# Arsenic–vacancy dissociation: what if the vacancy is attracted before capture?

**Result under study.** An arsenic atom captures vacancies at the rate $4\pi RDc$. Detailed balance then makes the pair emit them at

$$e_0=\frac{4\pi RD}{v}\,e^{-F/kT}.$$

Here $R$ is the capture radius, $D$ the vacancy diffusivity, $c$ the vacancy concentration far from the arsenic atom, and $v$ the volume per vacancy site. $F$ is the free energy released on binding, positive for a stable pair and measured from infinite separation. It includes the multiplicity of pair orientations but not the site entropy of the free vacancy. I keep the arsenic atom fixed and the solution dilute, $vc\ll1$. By emission I mean escape to large distance, not a first jump.

The assumption I want to test is that the vacancy diffuses freely until it reaches $R$.

## Where it enters

I first check the equilibrium side. A free vacancy has chemical potential $\mu=f_0+kT\ln(vc)$. If binding changes the free energy from $f_0$ to $f_b$, then $F=f_0-f_b$, and the odds of finding the arsenic atom paired are

$$\frac{c_{\rm pair}}{c_{\rm As}}=e^{(\mu-f_b)/kT}=vc\,e^{F/kT}.$$

Free diffusion is not used here. Balancing capture $k\,c\,c_{\rm As}$ against emission $e\,c_{\rm pair}$ gives

$$e=\frac{k}{v}e^{-F/kT}.$$

So the assumption enters through $k=4\pi RD$ alone.

## Dropping it

Let the vacancy have potential energy $U(r)$, with $U(\infty)=0$, and write $w=U/kT$. The steady inward current is

$$J=4\pi r^2D\,(c'+c\,w')=4\pi r^2D\,e^{-w}\frac{d}{dr}\left(c\,e^{w}\right).$$

I divide by $r^2e^{-w}$ and integrate from $c(R)=0$ to $c(\infty)=c$. This gives $J=4\pi R_{\rm eff}Dc$ with

$$\frac1{R_{\rm eff}}=\int_R^\infty\frac{e^{w(r)}}{r^2}\,dr .$$

For $w=0$ this returns $R_{\rm eff}=R$. Since $F$ is already measured from infinity, it stays as it is, and emission changes by the same factor as capture:

$$g=\frac{e}{e_0}=\frac{R_{\rm eff}}{R}.$$

For the model pair I assume charges $+1$ on arsenic and $-1$ on the vacancy, with a screened attraction

$$w(r)=-\frac{r_c}{r}e^{-r/\lambda},\qquad r_c=\frac{q^2}{4\pi\varepsilon_0\varepsilon kT},$$

where $q$ is the elementary charge and $\lambda$ the screening length. With $u=R/r$, $x=r_c/R$ and $s=R/\lambda$,

$$\frac1g=\int_0^1\exp\left(-x\,u\,e^{-s/u}\right)du .$$

Expanding in $x$ and inverting,

$$g=1+x\,E_3(s)+O(x^2),\qquad E_3(s)=\int_1^\infty\frac{e^{-st}}{t^3}\,dt .$$

The first correction to the emission rate is therefore $+x\,E_3(R/\lambda)$. It is positive: at fixed $F$, attraction speeds up capture, and detailed balance requires faster emission too.

As a check I remove the screening. Then $E_3(0)=1/2$, and the full integral closes to $g=x/(1-e^{-x})=1+x/2+\dots$, in agreement with the expansion.

## Size at 1100 K

I take $\varepsilon=$ 11.7 for silicon (Ioffe Institute, 300 K) and assume the same value at 1100 K. I also assume $R=$ 0.5 nm and $\lambda=$ 2 nm. These give $r_c=$ 1.30 nm and $x=$ 2.60. Since $x$ exceeds one, I compare the expansion with the full integral.

| Quantity | Value |
|---|---|
| First correction, $xE_3(s)$ | 0.843 |
| $g$ to first order | 1.84 |
| $g$ from the full integral | 1.93 |
| $g$ without screening, full | 2.81 |

The first correction supplies 90.6 % of the full change $g-1$.

How well does the first correction hold up as the screening weakens? The plot shows $g$ from the full integral and to first order against $\lambda$, with $R=$ 0.5 nm and $x=$ 2.60 held fixed. The two curves nearly coincide for short screening lengths, but for long ones the first-order curve levels off well below the full result, which approaches the unscreened value 2.81.

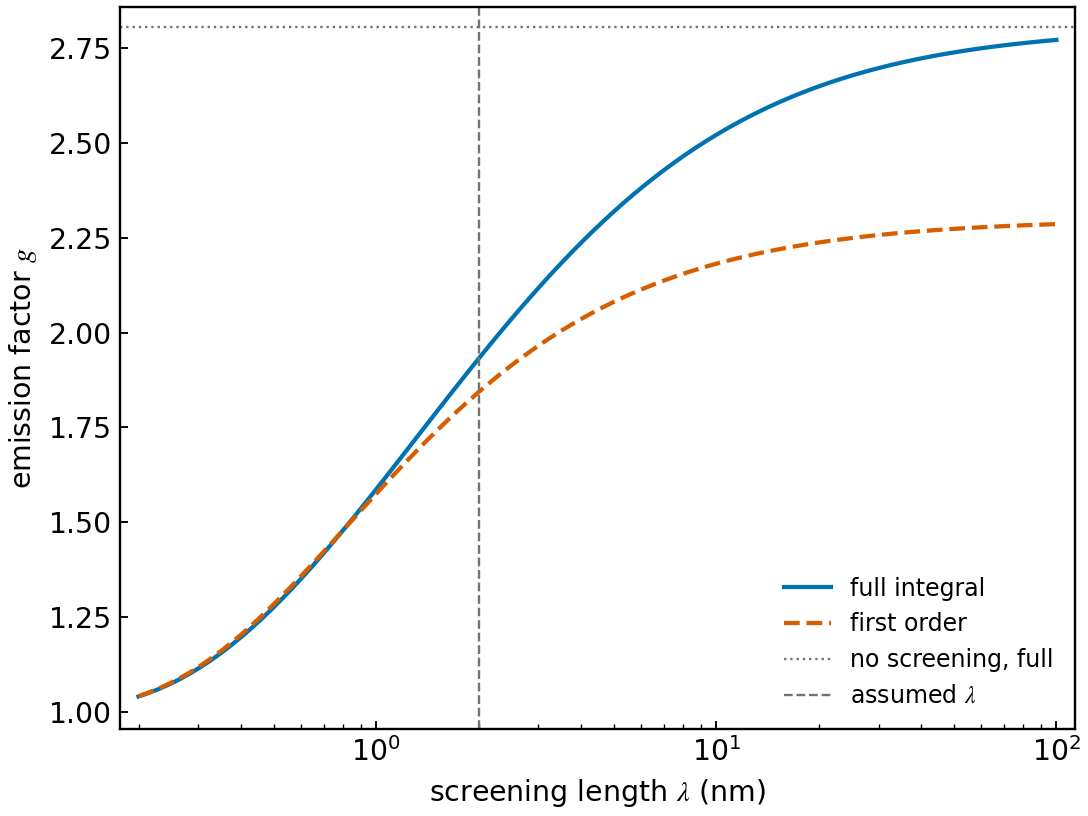

For absolute rates I assume $D=$ 10⁻⁸ cm²/s, $v=$ 0.02 nm³ and $F=$ 1.2 eV. The free-diffusion formula gives $e_0=$ 998 s⁻¹, the first correction raises it to 1840 s⁻¹, and the full integral gives 1930 s⁻¹. These rates belong to the model; $g$ does not depend on $D$, $v$ or $F$.

Two consequences for my kinetic Monte Carlo rates:

- If I fitted the free-diffusion formula to the full rate, keeping $R$, $D$ and $v$, I would extract $F-kT\ln g$. That is too low by 62.4 meV.
- If I put $R_{\rm eff}$ into capture but left $R$ in emission, the equilibrium ratio $c_{\rm pair}/(c_{\rm As}c)$ would be too large by the factor $g=$ 1.93. The same $R_{\rm eff}$ has to stand in both rates.